# Reorientation times: Hubbard relation and jump model

## 1. Conventions and result

**System.** Rinse water on a wafer, modelled as an isotropic bulk liquid at 298 K. The unit vector $\mathbf u(t)$ points along one OH bond. The mechanics is classical.

**Orientation.** For $l\ge 1$, with $P_l$ the Legendre polynomial,

$$C_l(t)=\langle P_l(\mathbf u(0)\cdot\mathbf u(t))\rangle,\qquad \tau_l=\int_0^\infty C_l(t)\,dt .$$

If $C_l$ is exponential, $\tau_l$ is its decay time.

**Angular momentum.** For continuous rotation the molecule is replaced by a spherical top with moment of inertia $I$, so $\mathbf J=I\boldsymbol\omega$ in the laboratory frame. Define

$$c_J(t)=\frac{\langle\mathbf J(0)\cdot\mathbf J(t)\rangle}{\langle J^2\rangle},\qquad \tau_J=\int_0^\infty c_J(t)\,dt,\qquad \varepsilon=\frac{k_BT\,\tau_J^2}{I}.$$

**Jumps.** In the jump model the bond rests, then turns instantly by an angle $\theta$. The jump rate is $1/\tau_0$ at every moment, so the waiting times are exponential with mean $\tau_0$. Angles are drawn independently from one distribution. The azimuth of each jump about the current bond direction is uniform and independent of the past. Write

$$q_l=\langle P_l(\cos\theta)\rangle ,\qquad q_l<1 .$$

**Result.** Small-step continuous rotation, $\varepsilon\to0$, obeys the Hubbard relation

$$\tau_l\,\tau_J=\frac{I}{l(l+1)k_BT}. \tag{1}$$

The jump model gives

$$\tau_l=\frac{\tau_0}{1-q_l},\qquad \frac{\tau_1}{\tau_2}=\frac{1-q_2}{1-q_1}. \tag{2}$$

The ratio is 3 for small steps and 1 for jumps to a uniformly random direction.

## 2. Route A: evolution equations on the sphere

### A1. Jumps

Let $(Kf)(\mathbf u)$ be the mean of $f$ after one jump from $\mathbf u$. In a time $dt$ a jump occurs with probability $dt/\tau_0$. Hence, for any smooth $f$,

$$\frac{d}{dt}\langle f(\mathbf u(t))\rangle=\frac{1}{\tau_0}\langle (Kf)(\mathbf u(t))-f(\mathbf u(t))\rangle .$$

Fix $\mathbf e=\mathbf u(0)$ and take $f(\mathbf u)=P_l(\mathbf e\cdot\mathbf u)$.

- A rotation of the starting direction rotates the whole cone of final directions. So $K$ commutes with rotations, and with their generators $\mathbf L=-i\,\mathbf u\times\nabla$.
- The function $f$ is symmetric about $\mathbf e$ and satisfies $L^2f=l(l+1)f$. By the commutation, $Kf$ has both properties.
- The regular functions with both properties are the multiples of $P_l(\mathbf e\cdot\mathbf u)$. So $Kf=\kappa f$ with a number $\kappa$.
- Evaluate at $\mathbf u=\mathbf e$. There $f=1$, and a jump by $\theta$ leads to $f=P_l(\cos\theta)$. So $\kappa=q_l$.

The evolution equation closes:

$$\frac{dC_l}{dt}=-\frac{1-q_l}{\tau_0}\,C_l,\qquad C_l(0)=1 .$$

Its solution is exponential, and its time integral is the first part of (2).

### A2. The ratio from moments of the cosine

Put $x=\cos\theta$. Then $q_1=\langle x\rangle$ and $q_2=(3\langle x^2\rangle-1)/2$, so

$$\frac{\tau_1}{\tau_2}=\frac{3}{2}\,\frac{1-\langle x^2\rangle}{1-\langle x\rangle}. \tag{3}$$

**One fixed angle.** The factor $1-x$ cancels:

$$\frac{\tau_1}{\tau_2}=\frac32\,(1+\cos\theta). \tag{4}$$

This tends to 3 as $\theta\to0$.

**Uniform cap.** Let the new direction be uniform in solid angle within a cap of half-angle $\Theta$ about the old one. Then $x$ is uniform between $a=\cos\Theta$ and 1, with

$$\langle x\rangle=\frac{1+a}{2},\qquad \langle x^2\rangle=\frac{1+a+a^2}{3}.$$

Insert these into (3) and use $2-a-a^2=(1-a)(2+a)$:

$$\frac{\tau_1}{\tau_2}=2+\cos\Theta . \tag{5}$$

As the cap widens from a point to the whole sphere, the ratio falls steadily from 3 to 1. The whole sphere is the case of random jumps.

### A3. Continuous rotation

Let the top feel a friction torque, a systematic torque $\mathbf N$ and a random torque $\boldsymbol\xi$:

$$\dot{\mathbf J}=-\frac{\zeta}{I}\,\mathbf J+\mathbf N+\boldsymbol\xi .$$

The random torque has zero mean and is uncorrelated with earlier $\mathbf J$.

**Step 1: memory of $\mathbf J$.** Set $\mathbf N=0$, multiply by $\mathbf J(0)$ and average. This gives $\dot c_J=-(\zeta/I)c_J$, so $c_J=e^{-\zeta t/I}$ and

$$\tau_J=\frac{I}{\zeta}.$$

**Step 2: drift.** Let a potential $U(\mathbf u)$ act, with gradient $\nabla_s$ along the sphere. The torque is $\mathbf N=-\mathbf u\times\nabla_sU$. For $\varepsilon\to0$ the bond hardly turns during $\tau_J$, so $\mathbf N$ is steady on that time scale and the mean angular velocity is $\mathbf N/\zeta$. The bond drifts with

$$\mathbf v=\frac{\mathbf N}{\zeta}\times\mathbf u=-\frac{1}{\zeta}\nabla_sU .$$

**Step 3: diffusion coefficient.** On times long against $\tau_J$ take the flux of the orientation density $p$ as diffusion plus drift:

$$\mathbf j=-D\nabla_sp-\frac{p}{\zeta}\nabla_sU .$$

At equilibrium $p\propto e^{-U/k_BT}$ and detailed balance requires $\mathbf j=0$. Since $\nabla_sp=-p\nabla_sU/k_BT$,

$$D=\frac{k_BT}{\zeta}=\frac{k_BT\,\tau_J}{I}. \tag{6}$$

**Step 4: decay.** Remove $U$. Conservation of probability gives $\partial_tp=D\nabla_s^2p$. Multiply by $P_l(\mathbf e\cdot\mathbf u)$, integrate over the sphere and move the Laplacian onto $P_l$. With $\nabla_s^2P_l=-l(l+1)P_l$,

$$\frac{dC_l}{dt}=-l(l+1)D\,C_l,\qquad \tau_l=\frac{1}{l(l+1)D}. \tag{7}$$

Insert (6) and multiply by $\tau_J$. This is (1). The ratio of the times for $l=1$ and $l=2$ is $6/2=3$.

## 3. Route B: chains of independent turns

### B1. The product rule

Follow one bond through turns $\theta_1,\theta_2,\dots$ with azimuths $\phi_1,\phi_2,\dots$. Let $\alpha_n$ be the angle between the first direction and the one after $n$ turns. Spherical trigonometry gives

$$\cos\alpha_n=\cos\alpha_{n-1}\cos\theta_n+\sin\alpha_{n-1}\sin\theta_n\cos\phi_n .$$

The addition theorem for Legendre polynomials turns this into

$$P_l(\cos\alpha_n)=P_l(\cos\alpha_{n-1})P_l(\cos\theta_n)+2\sum_{m=1}^{l}\frac{(l-m)!}{(l+m)!}P_l^m(\cos\alpha_{n-1})P_l^m(\cos\theta_n)\cos m\phi_n .$$

The average over a uniform $\phi_n$ removes every term of the sum. The angle $\theta_n$ is independent of $\alpha_{n-1}$, so each turn contributes one factor:

$$\langle P_l(\cos\alpha_n)\rangle=q_l^{\,n}. \tag{8}$$

### B2. Counting the jumps

With exponential waiting times the number of jumps in time $t$ has a Poisson distribution of mean $t/\tau_0$. Average (8) over it:

$$C_l(t)=\sum_{n=0}^{\infty}\frac{(t/\tau_0)^n}{n!}e^{-t/\tau_0}\,q_l^{\,n}=e^{-(1-q_l)t/\tau_0}.$$

The time integral is $\tau_0/(1-q_l)$, the first part of (2).

### B3. The ratio from half-angles

Let $s=\sin(\theta/2)$ and $c=\cos(\theta/2)$. Then

$$1-P_1(\cos\theta)=2s^2,\qquad 1-P_2(\cos\theta)=\tfrac32\sin^2\theta=6s^2c^2 .$$

Averages and division give

$$\frac{\tau_1}{\tau_2}=3\,\frac{\langle s^2c^2\rangle}{\langle s^2\rangle}. \tag{9}$$

The ratio is three times a weighted mean of $\cos^2(\theta/2)$, with weight $\sin^2(\theta/2)$. Three consequences follow.

- No distribution of jump angles gives a ratio above 3.
- If all angles shrink to zero, $c^2\to1$ and the ratio tends to 3.
- For random directions $\cos\theta$ is uniform between $-1$ and 1, so $w=s^2$ is uniform between 0 and 1. Then $\langle w(1-w)\rangle=1/6$, $\langle w\rangle=1/2$, and the ratio is 1.

The value 1 is no lower bound. A fixed angle gives $3\cos^2(\theta/2)$, which passes 1 at 109.5° and tends to 0 as $\theta\to\pi$.

Both curves start at the small-step value 3, but the one for a fixed angle falls faster and crosses the random-direction value 1, which the one for a uniform cap reaches only at the whole sphere. Plotted is $\tau_1/\tau_2$ for exponential waiting times, from (4) against the jump angle $\theta$ and from (5) against the half-angle $\Theta$; the mean waiting time $\tau_0$ cancels in the ratio.

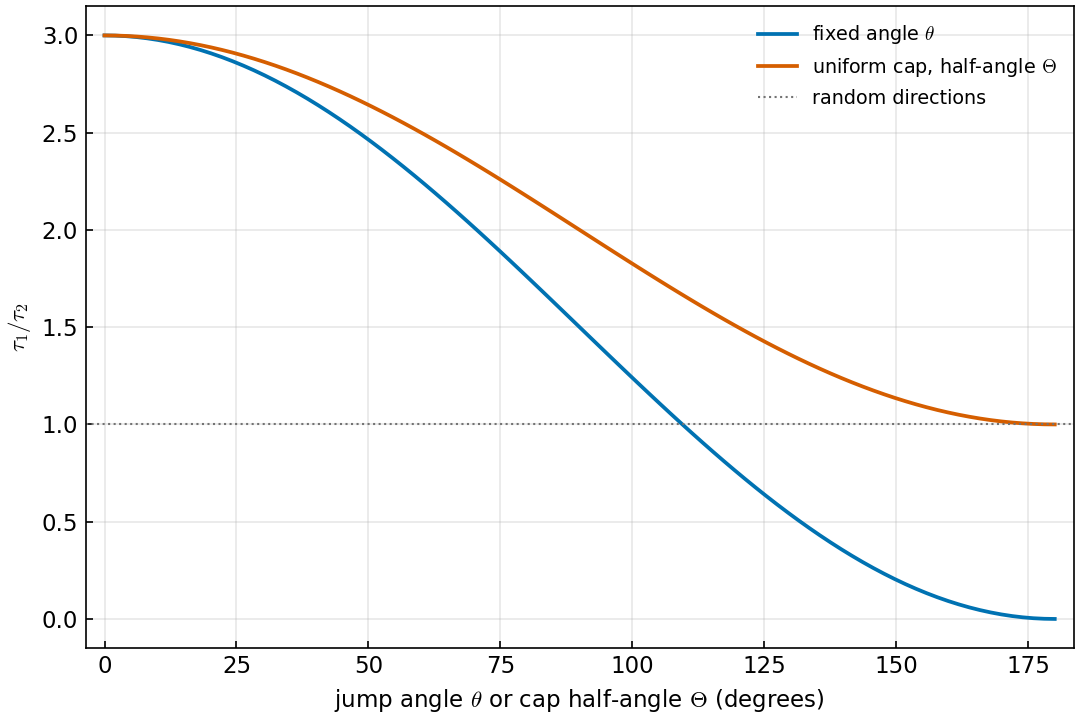

### B4. Continuous rotation as a chain

Cut time into steps $\Delta t$ and apply the product rule to them.

**Step 1: mean-square turn.** Equipartition and isotropy give

$$\langle\omega_i(0)\omega_j(t)\rangle=\delta_{ij}\frac{k_BT}{I}c_J(t).$$

To first order in $\boldsymbol\omega$ the rotation vector of one step is $\boldsymbol\varphi=\int_0^{\Delta t}\boldsymbol\omega\,dt$. Each component has the variance

$$\langle\varphi_i^2\rangle=\frac{2k_BT}{I}\int_0^{\Delta t}(\Delta t-t)\,c_J(t)\,dt\;\to\;\frac{2k_BT\,\tau_J}{I}\,\Delta t\qquad(\Delta t\gg\tau_J).$$

The component along $\mathbf u$ leaves the bond in place. The two components across it add up:

$$\langle\theta^2\rangle=\frac{4k_BT\,\tau_J}{I}\,\Delta t . \tag{10}$$

**Step 2: factor per step.** Legendre's equation $(1-x^2)P_l''-2xP_l'+l(l+1)P_l=0$ at $x=1$ gives $P_l'(1)=l(l+1)/2$. With $\cos\theta\approx1-\theta^2/2$,

$$q_l\approx1-\frac{l(l+1)}{4}\langle\theta^2\rangle=1-l(l+1)\frac{k_BT\,\tau_J}{I}\,\Delta t . \tag{11}$$

**Step 3: a suitable $\Delta t$.** Steps must be long against $\tau_J$ to be independent, and the turn per step must be small. Choose $\Delta t=\tau_J/\sqrt{\varepsilon}$. Then $\tau_J/\Delta t=\sqrt\varepsilon$ and $k_BT\tau_J\Delta t/I=\sqrt\varepsilon$. Both vanish as $\varepsilon\to0$.

**Step 4: product.** There are $t/\Delta t$ steps, so (8) and (11) give

$$C_l(t)=q_l^{\,t/\Delta t}\;\to\;\exp\!\left[-l(l+1)\frac{k_BT\,\tau_J}{I}\,t\right].$$

The time integral times $\tau_J$ is (1).

### B5. Where the two parts meet

For jumps of one small angle, the expansion in (11) inserted into (2) gives

$$\tau_l\to\frac{4\tau_0}{l(l+1)\theta^2}.$$

This is (7) with $D=\theta^2/(4\tau_0)$. Small jumps and continuous rotation share the dependence on $l$. The jump model supplies $D$ but no $\tau_J$, because an instantaneous turn has no finite $\boldsymbol\omega$.

## 4. What each route assumes

| Point | Route A | Route B |
|---|---|---|
| Jump times | constant rate $1/\tau_0$ | Poisson count |
| Jump directions | rotation-invariant operator $K$ | independent angles, uniform azimuth |
| Memory of $\mathbf J$ | linear friction, exponential $c_J$ | any $c_J$ with finite $\tau_J$ whose memory is lost within $\Delta t$ |
| Thermal input | Boltzmann law for orientation | equipartition for $\boldsymbol\omega$ |
| Small-step input | flux linear in $\nabla_sp$ and $\nabla_sU$ | Gaussian $\boldsymbol\omega$, independent of $\mathbf u$; higher orders in the turn dropped |

The jump premises in the first two rows are the same physical model in two forms. Both routes to (1) take a classical spherical top and the limit $\varepsilon\to0$. Two changes of premise show what the jump formula rests on.

**Regular waiting times.** Let jumps come at equal intervals $\tau_0$, with the time origin placed at random. The first rest then lasts $\tau_0/2$ on average and each later one $\tau_0$. During the rest after $n$ jumps the correlation is $q_l^n$ by (8). For $|q_l|<1$,

$$\tau_l=\tau_0\left(\frac12+\sum_{n=1}^{\infty}q_l^n\right)=\frac{\tau_0}{2}\,\frac{1+q_l}{1-q_l}.$$

For a fixed angle of 60° this gives $\tau_1/\tau_2=$ 3.86, above the bound of 3 that holds for exponential waits. The mean interval alone does not fix $\tau_l$.

**Jumps that undo each other.** Let every jump reverse the one before. The bond alternates between two directions, and the probability of an even number of jumps is $(1+e^{-2t/\tau_0})/2$. Hence

$$C_l(t)=\frac{1+P_l(\cos\theta)}{2}+\frac{1-P_l(\cos\theta)}{2}\,e^{-2t/\tau_0}.$$

When $P_l(\cos\theta)\ne-1$ the constant term survives and the time integral diverges. The independent azimuth is therefore essential to (2).

## 5. Numbers for the model OH bond

Take a jump angle of 60° and an assumed mean interval $\tau_0=$ 3 ps. The table compares three jump laws with the same $\tau_0$. All its times belong to the model.

| Jump law | $q_1$ | $q_2$ | $\tau_1$ (ps) | $\tau_2$ (ps) | $\tau_1/\tau_2$ |
|---|---|---|---|---|---|
| fixed angle 60° | 0.500 | −0.125 | 6 | 2.67 | 2.25 |
| uniform cap, half-angle 60° | 0.750 | 0.375 | 12 | 4.80 | 2.50 |
| uniform on the sphere | 0 | 0 | 3 | 3 | 1 |

The fixed-angle value is $9/4$ by (4), and the cap value is $5/2$ by (5).

**Hubbard relation applied to jumps.** Insert the fixed-angle times into (1) and solve for an apparent $\tau_J$, with an assumed $I=$ 2 × 10⁻⁴⁷ kg m².

- From $\tau_1$: 0.405 fs.
- From $\tau_2$: 0.304 fs.

The two values differ by the factor $3\tau_2/\tau_1=4/3$, whatever $I$, $T$ and $\tau_0$ are. The first value gives $\varepsilon=$ 3.4 × 10⁻⁵, which is far below 1 although the steps are large. So a small $\varepsilon$ computed from (1) does not establish small steps. Agreement between different $l$ is a necessary condition for them.

**Jumps plus slow tumbling.** Let the bond also diffuse with coefficient $D_f$, independently of the jumps. In Route A the two evolution operators add, and each multiplies $P_l$ by a number. The rates add:

$$\frac1{\tau_l}=\frac{1-q_l}{\tau_0}+l(l+1)D_f .$$

For an assumed $D_f=$ 0.02 ps⁻¹ the fixed-angle model gives $\tau_1=$ 4.84 ps, $\tau_2=$ 2.02 ps and a ratio of 2.40. The ratio is a weighted mean of $9/4$ and 3, with the jump and tumbling rates for $l=1$ as weights.

## 6. Problems

**1.** A made-up reading is $\tau_1/\tau_2=$ 2.5. Find the jump angle if all jumps have the same size and no tumbling occurs.

*Solution.* Equation (4) gives $\cos\theta=\frac23(\tau_1/\tau_2)-1$, so $\theta=$ 48.2°.

**2.** Find $\tau_1/\tau_3$ for fixed jumps of 60°, and compare it with the small-step value.

*Solution.* With $P_3(x)=(5x^3-3x)/2$ and $x=1/2$, $q_3=-7/16$. Equation (2) gives $\tau_1/\tau_3=(23/16)/(1/2)=23/8$. The small-step value from (7) is $12/2=6$. For this angle, the ratio to $l=3$ is reduced by a larger factor than the ratio to $l=2$.